\section*{Logarithmic low-energy scattering and shallow binding in two dimensions}

A slow electron in a plane responds to a small defect through one length, the scattering length $a$. Starting from the Schr\"odinger equation, we derive how $a$ fixes the phase shift, the cross section and the energy of a shallow bound state. We then compute $a$ for a weak attractive well and apply the results to a vacancy in a model two-dimensional channel.

\subsection*{Premises and conventions}

\textbf{Premise 1.} The electron moves in a plane with polar coordinates $(r,\theta)$, in one isotropic parabolic band of effective mass $m$. The energy $E$ is measured from the band edge, and the time factor is $e^{-iEt/\hbar}$.

\textbf{Premise 2.} The defect is a fixed, real, spin-independent potential $V(r)$ that vanishes for $r>R$. For $r\le R$ it is either bounded and piecewise continuous, or it is a hard disc, which forces the wave function to vanish at $r=R$.

The Schr\"odinger equation then reads
\begin{equation}
\left[\nabla^2+k^2-U(r)\right]\psi=0,\qquad U=\frac{2mV}{\hbar^2},\qquad E=\frac{\hbar^2k^2}{2m}.
\end{equation}
Because $U$ does not depend on $\theta$, the solutions separate into partial waves $u_l(r)e^{il\theta}$ with integer $l$, where
\begin{equation}\label{eq:radial}
\frac1r\,(r u_l')'+\left[k^2-\frac{l^2}{r^2}-U(r)\right]u_l=0 .
\end{equation}
A prime denotes the derivative of a function with respect to its argument. The \emph{regular} solution is the one that is finite at the origin or, for the hard disc, zero at $r=R$.

At $k=0$ and $r>R$, Eq.~\eqref{eq:radial} is solved by $r^{|l|}$ and $r^{-|l|}$ for $l\ne0$, and by $\ln r$ and a constant for $l=0$.

\textbf{Premise 3.} For each $l$, the regular zero-energy solution contains the growing member of its pair. Substituting the pair shows that this is the condition
\begin{equation}\label{eq:generic}
|l|\,u_l(R)+R\,u_l'(R)\ne0\qquad\text{at }k=0 .
\end{equation}

\textbf{Premise 4.} Low energy means $x=kR\ll1$. Remainders written $O(\cdot)$ in $x$ refer to $k\to0$ at fixed potential.

We write $J_l$ and $Y_l$ for the Bessel functions of the first and second kind, $K_l$ for the modified Bessel function of the second kind, and $\gamma$ for Euler's constant, 0.5772.

\subsection*{Phase shifts and cross section}

Outside the defect, Eq.~\eqref{eq:radial} is Bessel's equation. Its real solutions can be written
\begin{equation}\label{eq:outside}
u_l(r)\propto\cos\delta_l\,J_l(kr)-\sin\delta_l\,Y_l(kr),\qquad r>R,
\end{equation}
which defines the phase shift $\delta_l$ modulo $\pi$. At large $kr$ this function is proportional to $r^{-1/2}\cos(kr-l\pi/2-\pi/4+\delta_l)$. The radial equation contains $l$ through $l^2$, so $\delta_{-l}=\delta_l$.

A scattering state is a plane wave incident along $\theta=0$ plus an outgoing circular wave. We define the amplitude $f$ by
\begin{equation}\label{eq:asym}
\psi\to e^{ikr\cos\theta}+f(\theta)\,\frac{e^{ikr}}{\sqrt r}\qquad(r\to\infty).
\end{equation}
The Jacobi--Anger expansion of the plane wave is $\sum_l i^lJ_l(kr)e^{il\theta}$. We must therefore scale each solution \eqref{eq:outside} so that it differs from $J_l$ by a purely outgoing wave. The factor $e^{i\delta_l}$ does this, since
\begin{equation}
e^{i\delta_l}\left(\cos\delta_l\,J_l-\sin\delta_l\,Y_l\right)=J_l+i\,e^{i\delta_l}\sin\delta_l\,(J_l+iY_l),
\end{equation}
and $J_l+iY_l$ tends to $\sqrt{2/(\pi kr)}\,e^{i(kr-l\pi/2-\pi/4)}$. Multiply by $i^le^{il\theta}$ and sum over $l$. The factor $i^l$ cancels $e^{-il\pi/2}$, and comparison with Eq.~\eqref{eq:asym} gives
\begin{equation}\label{eq:f}
f(\theta)=\sqrt{\frac{2}{\pi k}}\;e^{i\pi/4}\sum_{l=-\infty}^{\infty}\frac{e^{il\theta}}{\cot\delta_l-i},
\end{equation}
where we used $e^{i\delta}\sin\delta=1/(\cot\delta-i)$.

The incident probability current per unit width is $\hbar k/m$. The scattered current through a distant arc $r\,d\theta$ is $(\hbar k/m)|f|^2d\theta$. The total cross section is the total scattered current divided by the incident current per unit width, so in two dimensions it is a \emph{length}. The functions $e^{il\theta}$ are orthogonal, each with squared norm $2\pi$, and hence
\begin{equation}\label{eq:sum}
\sigma=\int_0^{2\pi}|f|^2\,d\theta=\frac4k\sum_{l=-\infty}^{\infty}\sin^2\delta_l .
\end{equation}

To find $\delta_l$, we match the regular solution to Eq.~\eqref{eq:outside}. The value and slope are continuous at $R$ for a bounded potential, and the value is zero for the hard disc. Eliminating the normalisation between value and slope gives
\begin{equation}\label{eq:match}
\tan\delta_l=\frac{u_l\,xJ_l'(x)-Ru_l'\,J_l(x)}{u_l\,xY_l'(x)-Ru_l'\,Y_l(x)},
\end{equation}
with $u_l$ and $u_l'$ taken at $r=R$.

For $l\ge1$ the leading small-argument forms are $J_l\simeq(x/2)^l/l!$ and $Y_l\simeq-(l-1)!\,(2/x)^l/\pi$. Thus $xJ_l'\simeq lJ_l$ and $xY_l'\simeq-lY_l$, and
\begin{equation}\label{eq:higher}
\lim_{k\to0}\frac{\tan\delta_l}{(x/2)^{2l}}=\frac{\pi}{l!\,(l-1)!}\left.\frac{l\,u_l-Ru_l'}{l\,u_l+Ru_l'}\right|_{k=0}.
\end{equation}
The right side is finite by Eq.~\eqref{eq:generic}. A partial wave with $l\neq0$ therefore adds a term of order $k^{4|l|-1}$ to $\sigma$, which vanishes with $k$. It remains to treat $l=0$, the $s$ wave.

\subsection*{The scattering length}

Write $u$ for the regular $s$ wave at wave number $k$, and $w$ for the one at zero energy. Outside the defect $(rw')'=0$, so $w$ is a multiple of $\ln r$ plus a constant. By Premise 3 the multiple is not zero, and the constant can be absorbed into the logarithm:
\begin{equation}\label{eq:a}
w(r)=C\ln\frac ra,\qquad r>R .
\end{equation}
This defines the scattering length $a$ as the radius at which the exterior solution, continued inward if necessary, passes through zero. It is positive for attractive and repulsive potentials alike.

The interior enters the matching through the dimensionless ratio
\begin{equation}\label{eq:L}
L(k^2)=\frac{u(R)}{R\,u'(R)},\qquad L(0)=\ln\frac Ra ,
\end{equation}
where the second relation follows from Eq.~\eqref{eq:a}. For the hard disc $u(R)=0$ at every energy, so $L=0$ and $a=R$.

For a bounded potential we need to know how $L$ changes with energy. Normalise $u(0)=w(0)=1$. The two functions obey $(ru')'=(U-k^2)\,ru$ and $(rw')'=U\,rw$. Multiply the first equation by $w$ and the second by $u$, and subtract. The potential drops out, and integration from $0$ to $R$ leaves
\begin{equation}
R\,(wu'-uw')\big|_{r=R}=-k^2\int_0^R u\,w\,r\,dr .
\end{equation}
Division by $-R^2u'(R)w'(R)$ gives
\begin{equation}\label{eq:dL}
L(k^2)-L(0)=\frac{k^2\int_0^R u\,w\,r\,dr}{R^2\,u'(R)\,w'(R)} .
\end{equation}
The regular solution and its slope depend continuously on the parameter $k^2$, so $u\to w$ and $u'\to w'$ as $k\to0$. Since $w'(R)\ne0$, the coefficient of $k^2$ has a finite limit, and $L(k^2)=\ln(R/a)+O(x^2)$. The derivation of Eq.~\eqref{eq:dL} holds for negative $k^2$ as well.

\subsection*{The logarithmic law}

Set $l=0$ in Eq.~\eqref{eq:match}, use $J_0'=-J_1$ and $Y_0'=-Y_1$, and divide numerator and denominator by $-Ru'(R)$. Inverting the fraction gives
\begin{equation}\label{eq:cotfull}
\cot\delta_0=\frac{Y_0(x)+L\,xY_1(x)}{J_0(x)+L\,xJ_1(x)} .
\end{equation}
The small-argument expansions are $J_0=1+O(x^2)$, $xJ_1=O(x^2)$ and
\begin{equation}
Y_0=\frac2\pi\left[\ln\frac x2+\gamma\right]+O(x^2\ln x),\qquad xY_1=-\frac2\pi+O(x^2\ln x).
\end{equation}
The denominator of Eq.~\eqref{eq:cotfull} is thus $1+O(x^2)$, and the numerator is $(2/\pi)[\ln(kR/2)+\gamma-\ln(R/a)]$ up to $O(x^2\ln x)$. The radius $R$ cancels between the two logarithms:
\begin{equation}\label{eq:cot}
\boxed{\;\cot\delta_0=\frac2\pi\left[\ln\frac{ka}{2}+\gamma\right]+O(x^2\ln x)\;}
\end{equation}
Two defects with the same $a$ therefore have the same $s$-wave phase shift up to this remainder, whatever their interiors. It is convenient to collect the constants into a wave number,
\begin{equation}\label{eq:k0}
\kappa_0=\frac{2e^{-\gamma}}{a},\qquad\cot\delta_0\simeq\frac2\pi\ln\frac k{\kappa_0}.
\end{equation}

Insert this into the $l=0$ term of Eq.~\eqref{eq:sum}, using $\sin^2\delta=1/(1+\cot^2\delta)$. The low-energy cross section is
\begin{equation}\label{eq:sigma}
\sigma\simeq\frac{\pi^2}{k\left[\ln^2(k/\kappa_0)+\pi^2/4\right]} .
\end{equation}
As $k\to0$ the logarithm grows without bound, while $\ln(k/\kappa_0)$ and $\ln(ka)$ differ by the constant $\gamma-\ln2$. Hence
\begin{equation}\label{eq:lead}
\sigma\sim\frac{\pi^2}{k\ln^2(ka)}\qquad(k\to0),
\end{equation}
in the sense that the ratio of the two sides tends to one.

Three consequences follow. First, $\cot\delta_0\to-\infty$, so $\delta_0$ approaches zero from below (modulo $\pi$) for either sign of the potential. Second, $\sigma$ nevertheless diverges, because $k\ln^2(ka)\to0$. Third, the $s$ wave dominates Eq.~\eqref{eq:f}, since its term falls as an inverse logarithm and the others as powers of $k$. Low-energy scattering is therefore isotropic.

\subsection*{The pole and the shallow bound state}

With Eq.~\eqref{eq:k0}, the $s$-wave part of the amplitude \eqref{eq:f} becomes
\begin{equation}
f_0\simeq\sqrt{\frac{\pi}{2k}}\;\frac{e^{i\pi/4}}{\ln(k/\kappa_0)-i\pi/2}.
\end{equation}
Continue $k$ through the upper half plane to $k=i\kappa$ with $\kappa>0$. The energy is then negative, and the outgoing wave $e^{ikr}$ turns into the decaying function $e^{-\kappa r}$. The logarithm becomes $\ln(\kappa/\kappa_0)+i\pi/2$, so the denominator reduces to $\ln(\kappa/\kappa_0)$. The amplitude has a pole at
\begin{equation}\label{eq:pole}
\boxed{\;\kappa=\kappa_0=\frac{2e^{-\gamma}}{a}\;}
\end{equation}

This pole belongs to a low-energy expansion, so we must check when it represents a bound state. At energy $-\hbar^2\kappa^2/(2m)$ the normalisable exterior solution is $K_0(\kappa r)$. With $z=\kappa R$ and $K_0'=-K_1$, the matching condition is
\begin{equation}\label{eq:bound}
L(-\kappa^2)=-\frac{K_0(z)}{zK_1(z)} .
\end{equation}
For small $z$ we have $K_0=-\ln(z/2)-\gamma+O(z^2\ln z)$ and $zK_1=1+O(z^2\ln z)$. The right side is therefore $\ln(z/2)+\gamma+O(z^2\ln^2z)$. Subtracting $L(0)=\ln(R/a)$ from both sides and rearranging gives
\begin{equation}\label{eq:check}
\ln\frac{\kappa}{\kappa_0}=L(-\kappa^2)-L(0)+O(z^2\ln^2z).
\end{equation}
The pole \eqref{eq:pole} thus gives a bound state when $\kappa_0R\ll1$, that is $a\gg R$, and the energy correction \eqref{eq:dL} is small for $\kappa$ near $\kappa_0$. Under these conditions the binding energy is
\begin{equation}\label{eq:Eb}
E_b\simeq\frac{\hbar^2\kappa_0^2}{2m}=\frac{2e^{-2\gamma}\hbar^2}{ma^2},
\end{equation}
and the decay length $1/\kappa_0$ of the state far exceeds the radius of the defect. Since $E/E_b=k^2/\kappa_0^2$, the scattering can be written in terms of the binding energy:
\begin{equation}\label{eq:sigmaE}
\cot\delta_0\simeq\frac1\pi\ln\frac E{E_b},\qquad\sigma\simeq\frac{4\pi^2}{k\left[\ln^2(E/E_b)+\pi^2\right]} .
\end{equation}
At $E=E_b$ the cross section equals $4/k$, the largest value that Eq.~\eqref{eq:sum} allows one partial wave.

The hard disc does not meet the condition $a\gg R$. It has $a=R$, so $\kappa_0R$ equals 1.12. Its $L$ is zero, while the right side of Eq.~\eqref{eq:bound} is negative for every $z>0$, so that equation has no solution. For the hard disc, $\kappa_0$ sets the scale of the logarithm without marking a bound state.

\subsection*{Binding by a weak well}

Now let $V$ be bounded, with $V\le0$ and a nonzero integral. Define its dimensionless strength $g$ and the fraction $P(r)$ of that strength lying inside radius $r$:
\begin{equation}\label{eq:g}
g=-\int_0^RU\,r\,dr=\frac{m}{\pi\hbar^2}\left|\int V\,d^2r\right|,\qquad P(r)=-\frac1g\int_0^rU(s)\,s\,ds .
\end{equation}
Then $P(R)=1$, and $P=O(r^2)$ near the origin because $U$ is bounded. A weak well means $g\to0$ at fixed shape $P$ and fixed $R$.

The zero-energy equation becomes $(rw')'=-gP'w$ with $w(0)=1$. Integrating once gives
\begin{equation}\label{eq:iter}
r\,w'(r)=-g\int_0^rP'(s)\,w(s)\,ds .
\end{equation}
We solve this by iteration, starting from $w=1$. The first step yields $w'=-gP/r+O(g^2)$ and hence $w=1+O(g)$. For the second step, set $r=R$ in Eq.~\eqref{eq:iter}, integrate by parts and insert the first-step slope:
\begin{equation}
Rw'(R)=-g\left[w(R)-\int_0^RP\,w'\,dr\right]=-g\left[w(R)+g\int_0^R\frac{P^2}{r}\,dr+O(g^2)\right].
\end{equation}
Divide by $w(R)=1+O(g)$ and take the reciprocal. By Eq.~\eqref{eq:L},
\begin{equation}
\ln\frac Ra=-\frac1g+\int_0^R\frac{P^2}{r}\,dr+O(g).
\end{equation}
Exponentiating gives the scattering length,
\begin{equation}\label{eq:aweak}
a=b\,e^{1/g}\,[1+O(g)],\qquad b=R\exp\left[-\int_0^R\frac{P^2}{r}\,dr\right].
\end{equation}
The length $b$ depends on the shape of the well and not on its depth. The ratio $a/R$ therefore grows exponentially as the well is made weaker.

We still have to verify that the right side of Eq.~\eqref{eq:check} is small. Let $\kappa$ lie between $\kappa_0/2$ and $2\kappa_0$. Then $z^2=O(e^{-2/g})$, which vanishes faster than any power of $g$. The estimates $u=1+O(g)$ and $Ru'(R)=-g+O(g^2)$ consequently hold at this energy as they do at zero energy, and Eq.~\eqref{eq:dL} gives $L(-\kappa^2)-L(0)=O(z^2/g^2)$. The term $z^2\ln^2z$ has the same order, since $\ln z=O(1/g)$.

Across the chosen interval, the left side of Eq.~\eqref{eq:check} runs from $-\ln2$ to $\ln2$, while the right side is $O(g^{-2}e^{-2/g})$. By the intermediate value theorem there is a root for every sufficiently small $g$, and at this root $\kappa/\kappa_0=1+O(g^{-2}e^{-2/g})$. The well binds however weak it is. Inserting Eq.~\eqref{eq:aweak} into Eq.~\eqref{eq:Eb} and writing out $2/g$ gives
\begin{equation}\label{eq:weak}
\boxed{\;E_b=\frac{2e^{-2\gamma}\hbar^2}{mb^2}\exp\left[-\frac{2\pi\hbar^2}{m\left|\int V\,d^2r\right|}\right][1+O(g)]\;}
\end{equation}
The integral of the potential fixes the exponent, and the shape enters the prefactor. Every derivative of $e^{-2/g}$ tends to zero as $g\to0^+$, so no power series in the potential reproduces this energy.

For a flat well, $V=-V_0$ for $r<R$, the definitions give $g=mV_0R^2/\hbar^2$ and $P=r^2/R^2$. The integral in Eq.~\eqref{eq:aweak} is $1/4$, so $b=Re^{-1/4}$. This well can also be solved without expanding in $g$. The interior solution is $J_0(qr/R)$ with $q^2=2g+k^2R^2$, so $L=-J_0(q)/[qJ_1(q)]$. Equations~\eqref{eq:L} and \eqref{eq:bound} become
\begin{equation}\label{eq:aflat}
a=R\exp\frac{J_0(q_0)}{q_0J_1(q_0)},\qquad q_0=\sqrt{2g},
\end{equation}
and
\begin{equation}\label{eq:flat}
\frac{qJ_1(q)}{J_0(q)}=\frac{zK_1(z)}{K_0(z)},\qquad q=\sqrt{2g-z^2}.
\end{equation}

\subsection*{Numerical illustration: a vacancy in a step-free channel}

Consider a model two-dimensional semiconductor channel, free of steps, with an assumed effective mass of 0.5 times the free-electron mass. Represent a vacancy by a hard disc of assumed radius 0.3 nm. All the results below are those of this model.

For the disc $a=R$, and Eq.~\eqref{eq:match} reduces to $\tan\delta_l=J_l(x)/Y_l(x)$. We can thus compare the low-energy formulas with the partial-wave sum \eqref{eq:sum}, taken here over $|l|\le6$. The last three columns give $\sigma$ in nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (meV) & $kR$ & Sum \eqref{eq:sum} & Eq.~\eqref{eq:sigma} & Eq.~\eqref{eq:lead}\\
\hline
1 & 0.0344 & 5.89 & 5.89 & 7.58\\
5 & 0.0768 & 3.99 & 3.99 & 5.85\\
25 & 0.172 & 2.90 & 2.88 & 5.55\\
100 & 0.344 & 2.32 & 2.23 & 7.55\\
\hline
\end{tabular}
\end{center}

In every row the cross section exceeds the disc diameter of 0.600 nm, and it grows as the energy falls. Equation~\eqref{eq:sigma} differs from the sum by 0.70 percent at 25 meV and by 3.9 percent at 100 meV. The limiting form \eqref{eq:lead} is too large by 29 percent even at 1 meV, so we keep the constants of Eq.~\eqref{eq:sigma} for the transport estimate.

The cross section $\sigma$ of the hard disc is plotted against energy on logarithmic axes, for a radius of 0.3 nm and an effective mass of 0.5 times the free-electron mass. Equation~\eqref{eq:sigma} follows the partial-wave sum as it rises toward low energy, and falls visibly below it only at the highest energies, where $kR$ is no longer small. The limiting form \eqref{eq:lead} lies above the sum throughout, approaches it only slowly as $E$ falls, and passes through a minimum that the sum does not have.

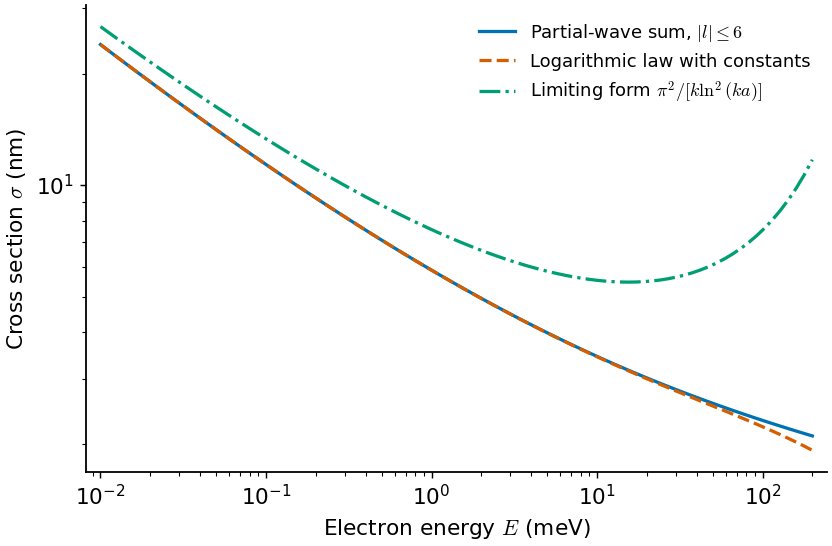

Let the vacancies lie at random with an assumed density $n_d$ of 0.01 nm$^{-2}$. Assume that they scatter independently, that they are the sole source of scattering, and that the electrons form a zero-temperature Fermi gas obeying the Boltzmann equation, with a Fermi energy of 25 meV and Fermi wave number $k_F$. The momentum relaxation rate is then $1/\tau=n_d(\hbar k_F/m)\int(1-\cos\theta)|f|^2d\theta$. For the isotropic $s$ wave the cosine integrates to zero, and the integral equals $\sigma$. With $q_e$ the elementary charge, the mobility is
\begin{equation}
\mu=\frac{q_e\tau}{m}=\frac{q_e}{\hbar n_dk_F\sigma}\simeq\frac{q_e}{\pi^2\hbar n_d}\left[\ln^2\frac{k_F}{\kappa_0}+\frac{\pi^2}{4}\right].
\end{equation}
The mean free path $1/(n_d\sigma)$ is 34.8 nm, and the mobility is 922 cm$^2$/(V\,s). The mobility is inversely proportional to the vacancy density, whereas the vacancy radius enters through the logarithm.

Finally, replace the disc by a flat attractive well of the same radius and an assumed depth of 0.5 eV, for which $g$ is 0.295. Equation~\eqref{eq:aflat} gives a scattering length of 6.86 nm, or 22.9 times the radius, so that $\kappa_0R$ is 0.0491. Solving the matching condition \eqref{eq:flat} numerically gives a binding energy of 2.05 meV. The pole formula \eqref{eq:Eb} gives 2.04 meV and the weak-well formula \eqref{eq:weak} gives 2.01 meV, which differ from the numerical root by 0.47 and 1.7 percent. The well thus binds the electron by 0.41 percent of its depth, in a state with decay length $1/\kappa_0$ of 6.11 nm. By Eq.~\eqref{eq:sigmaE}, it presents a cross section of 24.5 nm to a free electron of energy $E=E_b$.